# Reflectivity of a finite lossless multilayer at the Bragg peak

In the coupled-wave approximation, a stack of $N$ identical bilayers reflects, at the centre of Bragg order $m$, the fraction $\tanh^2(2N|r_m\sin m\pi\Gamma|)$ of the incident flux. Here $r_m$ is the weak reflection amplitude of one interface at that order, and $\Gamma$ is the fraction of the period occupied by one of the two layers. The steps below derive this result from the wave equation. At each **Predict**, work out your answer before reading on.

## 1. Premises

1. **Geometry.** The stack fills the depths $0<z<D=Nd$. Each period $d$ consists of a layer H, of thickness $d_H=\Gamma d$ and electron density $\rho_H$, followed by a layer L, of thickness $d_L=(1-\Gamma)d$ and density $\rho_L<\rho_H$. The interfaces are flat, sharp and laterally infinite.
2. **Response.** The media are nonmagnetic and lossless, and their electrons respond as free charges. The relative permittivity is then $\varepsilon=1-4\pi r_e\rho/k^2$, where $k=2\pi/\lambda=\omega/c$ is the vacuum wavenumber and $r_e=e^2/(4\pi\varepsilon_0m_ec^2)$.
3. **Surroundings.** The half-spaces above and below the stack both have the mean density $\bar\rho=\Gamma\rho_H+(1-\Gamma)\rho_L$.
4. **Wave.** A monochromatic plane wave arrives from $z<0$ with its electric field parallel to the interfaces (s polarisation). The field is $E(z)\,e^{i(kx\cos\theta-\omega t)}$, so $\theta$ is the grazing angle that the wave would have in vacuum.
5. **Weak coupling.** One period changes the wave amplitudes by a small fraction, and the angle lies close to a Bragg condition. Section 3 states both requirements as inequalities.

## 2. Two travelling waves

For s polarisation, Maxwell's equations reduce to $E''+k^2(\varepsilon-\cos^2\theta)E=0$, with $E$ and $E'$ continuous at each interface. A prime denotes $d/dz$. Separating the mean density from the modulation gives

$$E''+q^2E=U(z)E,\tag{1}$$

$$q^2=k^2\sin^2\theta-4\pi r_e\bar\rho,\qquad U(z)=4\pi r_e\,[\rho(z)-\bar\rho].$$

We take angles with $q^2>0$ and choose $q>0$. With the contrast $W=4\pi r_e(\rho_H-\rho_L)$, the function $U$ equals $(1-\Gamma)W$ in layer H, $-\Gamma W$ in layer L and zero outside the stack. Its average over a period vanishes.

> **Predict.** Where $U=0$, the solution is $Ae^{iqz}+Be^{-iqz}$ with constant $A$ and $B$. If both amplitudes are allowed to vary inside the stack, how many conditions are needed to fix them?

Two functions need two conditions. We define $A(z)$ and $B(z)$ by

$$E=Ae^{iqz}+Be^{-iqz},\qquad E'=iq\,(Ae^{iqz}-Be^{-iqz}).$$

Both amplitudes are continuous because $E$ and $E'$ are. Differentiating the first relation and comparing it with the second gives $A'e^{iqz}+B'e^{-iqz}=0$. Differentiating the second and using Eq. (1) gives $iq(A'e^{iqz}-B'e^{-iqz})=UE$. Solving this pair for the derivatives yields

$$A'=-\frac{iU}{2q}\left(A+Be^{-2iqz}\right),\qquad B'=\frac{iU}{2q}\left(Ae^{2iqz}+B\right).\tag{2}$$

Equations (2) are equivalent to Eq. (1). The incident wave has unit amplitude and nothing arrives from below, so

$$A(0)=1,\qquad B(D)=0.$$

The two half-spaces have the same $q$, so the reflectivity is $R=|B(0)|^2$ and the transmissivity is $T=|A(D)|^2$.

> **Predict.** Which combination of $|A|^2$ and $|B|^2$ is independent of depth?

The definitions give $\operatorname{Im}(E^*E')=q(|A|^2-|B|^2)$. By Eq. (1), the derivative of the left side is $\operatorname{Im}[\,|E'|^2+(U-q^2)|E|^2\,]$, which vanishes because $U$ is real. The difference $|A|^2-|B|^2$ is therefore constant, and its values at $z=0$ and $z=D$ give $R+T=1$.

## 3. Averaging over one period

> **Predict.** Each equation in (2) has one term with an oscillating exponential and one without. Which term survives averaging over many periods, and at which $q$?

The term without an exponential averages to zero with $U$. In the other term, $Ue^{\mp2iqz}$ gains the factor $e^{\mp2iqd}$ from one period to the next. This term survives when successive periods add in phase, that is, when $2q$ is close to a multiple of $2\pi/d$. We therefore write

$$q=Q_m+\Delta,\qquad Q_m=\frac{m\pi}{d},\qquad m=1,2,3,\dots$$

Since $|U|\le W$, Eqs. (2) bound $|A'|$ and $|B'|$ by $(W/2q)(|A|+|B|)$. Premise 5 thus takes the form

$$\eta=\frac{Wd}{2Q_m}\ll1,\qquad|\Delta|\,d\ll1.$$

The coupled-wave approximation keeps the change across one period to first order in these two quantities. The right sides of Eqs. (2), integrated over a period, already carry one factor $\eta$. Within that integral we may therefore hold $A$, $B$ and $e^{\pm2i\Delta z}$ fixed and replace $1/q$ by $1/Q_m$. This gives

$$A(z+d)-A(z)=-i\kappa d\,B\,e^{-2i\Delta z},\qquad B(z+d)-B(z)=i\kappa^*d\,A\,e^{2i\Delta z},$$

with the coupling constant

$$\kappa=\frac{1}{2Q_md}\int_0^dU(z)\,e^{-2iQ_mz}\,dz.$$

The integrand has period $d$, so the starting point of the integral does not matter. To the same order, each difference equals $d$ times a derivative, and we obtain the coupled-wave equations

$$A'=-i\kappa B\,e^{-2i\Delta z},\qquad B'=i\kappa^*A\,e^{2i\Delta z}.\tag{3}$$

Equations (3) omit the terms of second order in $\eta$ and $|\Delta|d$ from each period. In applying them to the whole stack, the coupled-wave approximation further assumes that the accumulated effect of these terms over $N$ periods can be neglected.

## 4. The coupling constant and the interface amplitude

Write $U$ as the constant $-\Gamma W$ plus a step of height $W$ in layer H. The constant contributes nothing to $\kappa$, because $e^{-2iQ_mz}$ completes $m$ cycles in a period. The step contributes

$$W\int_0^{\Gamma d}e^{-2iQ_mz}\,dz=W\,\frac{1-e^{-2im\pi\Gamma}}{2iQ_m}=\frac{W}{Q_m}\,e^{-im\pi\Gamma}\sin m\pi\Gamma.$$

Hence

$$\kappa d=\frac{W}{2Q_m^2}\,e^{-im\pi\Gamma}\sin m\pi\Gamma.\tag{4}$$

> **Predict.** How is the prefactor $W/2Q_m^2$ related to the amplitude reflected by a single interface?

By Eq. (1), the normal wavenumbers in the two layers obey $q_H^2=q^2-(1-\Gamma)W$ and $q_L^2=q^2+\Gamma W$. For a unit wave passing from L into H, with reflected amplitude $r$ and transmitted amplitude $\tau$, continuity of $E$ and $E'$ requires $1+r=\tau$ and $q_L(1-r)=q_H\tau$. Therefore

$$r=\frac{q_L-q_H}{q_L+q_H}=\frac{W}{(q_L+q_H)^2}.$$

To first order, both wavenumbers in the last denominator may be replaced by $Q_m$. The interface amplitude at order $m$ is then

$$r_m=\frac{W}{4Q_m^2}=\frac{r_e(\rho_H-\rho_L)\,d^2}{\pi m^2}.\tag{5}$$

It falls as $1/m^2$, and the weak-coupling condition reads $\eta=2\pi m\,r_m\ll1$. The prefactor in Eq. (4) is $2r_m$, so the coupling per period is

$$s_m\equiv|\kappa|d=2\,|r_m\sin m\pi\Gamma|.\tag{6}$$

Equation (6) is also the sum of two interface reflections. The top of an H layer between L layers reflects $+r_m$. Its bottom reflects $-r_m$ with the extra round-trip phase $2Q_m\Gamma d=2m\pi\Gamma$. The sum $r_m(1-e^{2im\pi\Gamma})$ has modulus $s_m$.

## 5. Solving the coupled equations

The substitution $u=Ae^{i\Delta z}$, $v=Be^{-i\Delta z}$ removes the exponentials from Eqs. (3):

$$\begin{pmatrix}u\\v\end{pmatrix}'=G\begin{pmatrix}u\\v\end{pmatrix},\qquad G=\begin{pmatrix}i\Delta&-i\kappa\\i\kappa^*&-i\Delta\end{pmatrix}.$$

> **Predict.** Square the matrix $G$. At $\Delta=0$, do the amplitudes oscillate with depth or vary exponentially?

Multiplication gives $G^2=g^2\mathbb 1$, with $g^2=|\kappa|^2-\Delta^2$. The amplitudes vary exponentially in the stop band $|\Delta|<|\kappa|$, where $g$ is real, and oscillate outside it. Collecting even and odd powers in the exponential series gives

$$e^{-GD}=\mathbb 1\cosh gD-SG,\qquad S=\frac{\sinh gD}{g}.$$

This matrix carries the amplitudes from the bottom of the stack, where $v(D)=0$, to the top:

$$u(0)=(\cosh gD-i\Delta S)\,u(D),\qquad v(0)=-i\kappa^*S\,u(D).$$

Both $S$ and $\cosh gD$ are real whether $g$ is real or imaginary. With $\cosh^2gD=1+g^2S^2$, we find $|\cosh gD-i\Delta S|^2=1+|\kappa|^2S^2$. The reflectivity $|v(0)/u(0)|^2$ is therefore

$$R=\frac{|\kappa|^2S^2}{1+|\kappa|^2S^2}.\tag{7}$$

> **Predict.** At which angle is $R$ largest? Is it the angle given by $2d\sin\theta=m\lambda$?

Equation (7) is even in $\Delta$ and increases with $S^2$. For real $g$, the function $S$ is at least $D$ and increases with $g$. For imaginary $g$, it equals $\sin(|g|D)/|g|$, whose modulus is at most $D$. The maximum thus lies at the largest real $g$, which occurs at $\Delta=0$. Setting $q=Q_m$ in the definition of $q$ gives the centre of order $m$:

$$\sin^2\theta_m=\left(\frac{m\lambda}{2d}\right)^2+\frac{4\pi r_e\bar\rho}{k^2}.\tag{8}$$

Refraction by the mean density moves the peak to a larger angle than $2d\sin\theta=m\lambda$ gives.

At the centre, $g=|\kappa|$ and $|\kappa|S=\sinh|\kappa|D$. Equation (7) becomes $\sinh^2|\kappa|D/\cosh^2|\kappa|D$, and Eq. (6) gives $|\kappa|D=Ns_m$. Under premises 1 to 5 and in the coupled-wave approximation of Section 3, the peak reflectivity is

$$\boxed{R_m=\tanh^2\!\big(2N\,|r_m\sin m\pi\Gamma|\big)}\tag{9}$$

with $r_m$ from Eq. (5), at the angle given by Eq. (8).

## 6. From quadratic growth to saturation

> **Predict.** By what factor does the peak reflectivity rise when the number of periods is doubled?

The identity $\tanh2y=2\tanh y/(1+\tanh^2y)$ gives

$$\frac{R_m(2N)}{R_m(N)}=\frac{4}{[1+R_m(N)]^2}.$$

The factor tends to 4 for a weakly reflecting stack and to 1 for a strongly reflecting one.

For $Ns_m\ll1$, the Taylor series of Eq. (9) is

$$R_m=(Ns_m)^2-\tfrac23(Ns_m)^4+\dots$$

The leading term is the square of $N$ equal amplitudes $s_m$ added in phase, since successive periods differ in round-trip phase by $2Q_md=2\pi m$. For $Ns_m\gg1$,

$$1-R_m=\frac{1}{\cosh^2Ns_m}\simeq4e^{-2Ns_m}.$$

> **Predict.** Nothing is absorbed. Why do the deepest periods of a thick stack add so little?

The incident wave is reflected before it reaches them. At $\Delta=0$, the solution of Eqs. (3) that meets both boundary conditions is

$$A(z)=\frac{\cosh|\kappa|(D-z)}{\cosh|\kappa|D},\qquad B(z)=-i\,\frac{\kappa^*}{|\kappa|}\,\frac{\sinh|\kappa|(D-z)}{\cosh|\kappa|D}.$$

As $D\to\infty$ at fixed $z$, the forward amplitude tends to $e^{-|\kappa|z}$. It falls by a factor $e$ over the extinction depth $1/|\kappa|=d/s_m$, which contains

$$N_c=\frac{1}{s_m}$$

periods. We take $N_c$ to define the crossover between the two regimes. There Eq. (9) gives $R_m=\tanh^21$ = 0.580.

## 7. A check without averaging

Within layer $j$ (H or L), Eq. (1) has sines and cosines of $q_jz$ as solutions. The column vector $(E,\,E'/q)$ is therefore carried across the layer by

$$M_j=\begin{pmatrix}\cos q_jd_j&(q/q_j)\sin q_jd_j\\-(q_j/q)\sin q_jd_j&\cos q_jd_j\end{pmatrix}.$$

The whole stack has the real matrix $P=(M_LM_H)^N$. With $b=B(0)$, the vector is $(1+b,\ i(1-b))$ at the top. At the bottom there is no upward wave, so the second component is $i$ times the first:

$$P_{21}(1+b)+iP_{22}(1-b)=i\,[P_{11}(1+b)+iP_{12}(1-b)].$$

Solving for $b$ gives

$$b=\frac{(P_{12}+P_{21})-i(P_{11}-P_{22})}{(P_{12}-P_{21})+i(P_{11}+P_{22})},\qquad R=|b|^2.\tag{10}$$

Equation (10) does not use premise 5, so it provides a test of Eq. (9).

## 8. Illustration: a model SiGe/Si superlattice at 17 keV

Take silicon-germanium layers (H) of thickness 3 nm with germanium fraction $f$ = 0.3, and silicon layers (L) of thickness 6 nm. Then $d$ = 9 nm and $\Gamma=1/3$. The photon energy is 17 keV, so $\lambda$ = 0.0729 nm.

For both layers we assume the same atomic density, $n$ = 5 × 10²² cm⁻³. We also assume premises 1 to 4, with all electrons free and no absorption. The numbers below belong to this model and not to the real materials.

With atomic numbers $Z_{\rm Si}$ = 14 and $Z_{\rm Ge}$ = 32, the electron densities are

- $\rho_L=nZ_{\rm Si}$ = 7.00 × 10²³ cm⁻³,
- $\rho_H=n[(1-f)Z_{\rm Si}+fZ_{\rm Ge}]$ = 9.70 × 10²³ cm⁻³,
- $\bar\rho$ = 7.90 × 10²³ cm⁻³.

Equation (8) places the first order at $\theta_1$ = 0.257°. The condition $2d\sin\theta=\lambda$ would give 0.232°, where $|\Delta|$ is 11.3 times $|\kappa|$, outside the stop band.

Equation (5) gives $r_1$ = 0.0196, so $\eta$ = 0.123. Equation (6) gives $s_1$ = 0.0340. The crossover lies at $N_c$ = 29.4 periods, an extinction depth of 265 nm.

> **Predict.** Estimate the peak reflectivity for 30 periods, first from the $N^2$ law and then from Eq. (9). Which estimate respects $R+T=1$?

| $N$ | $Ns_1$ | $(Ns_1)^2$ | $R_1$ from Eq. (9) | $R$ from Eq. (10) at $\theta_1$ |
|---|---|---|---|---|
| 5 | 0.170 | 0.0289 | 0.0283 | 0.0282 |
| 10 | 0.340 | 0.115 | 0.1071 | 0.1066 |
| 30 | 1.02 | 1.04 | 0.5923 | 0.5905 |
| 60 | 2.04 | 4.16 | 0.9344 | 0.9337 |
| 120 | 4.08 | 16.6 | 0.9989 | 0.9988 |

At 30 periods the $N^2$ law already exceeds unity and so violates flux conservation. Equation (9) stays below unity and agrees with Eq. (10) to within 1% in every row. Doubling the stack from 5 to 10 periods multiplies $R_1$ by 3.78, whereas doubling it from 60 to 120 periods multiplies it by 1.07.

The plot below shows the first-order peak reflectivity of this superlattice against $N$ on logarithmic axes, with the coupling per period fixed at $s_1$ = 0.0340. Equation (9) follows the $N^2$ law for thin stacks, bends away from it around $N_c$ = 29.4 periods, where that law reaches unity, and then saturates at total reflection. The points, which are the tabulated values from Eq. (10), follow Eq. (9) in both regimes.

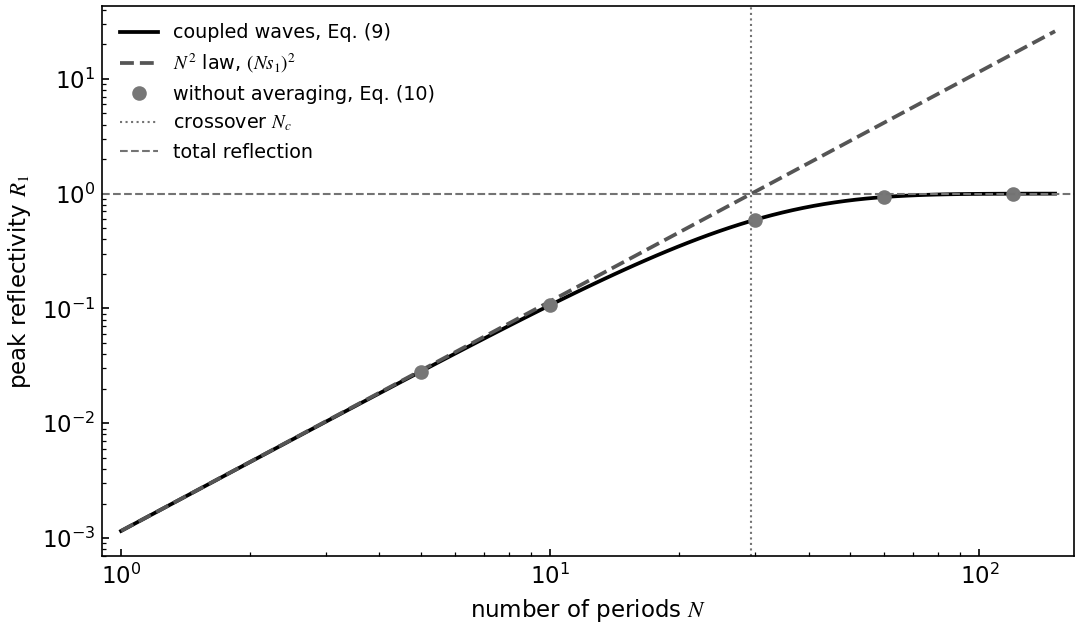

> **Predict.** What does the stack of 30 periods reflect in the second and third orders?

For $\Gamma=1/3$, the sine in Eq. (6) is the same for $m=1$ and $m=2$, while $r_2=r_1/4$. Thus $s_2=s_1/4$, and Eq. (9) gives $R_2$ = 0.0622 at $\theta_2$ = 0.477°, against 0.0636 from Eq. (10). For $m=3$ the sine vanishes: the reflections from the two faces of each SiGe layer cancel, and $R_3=0$ in the coupled-wave approximation.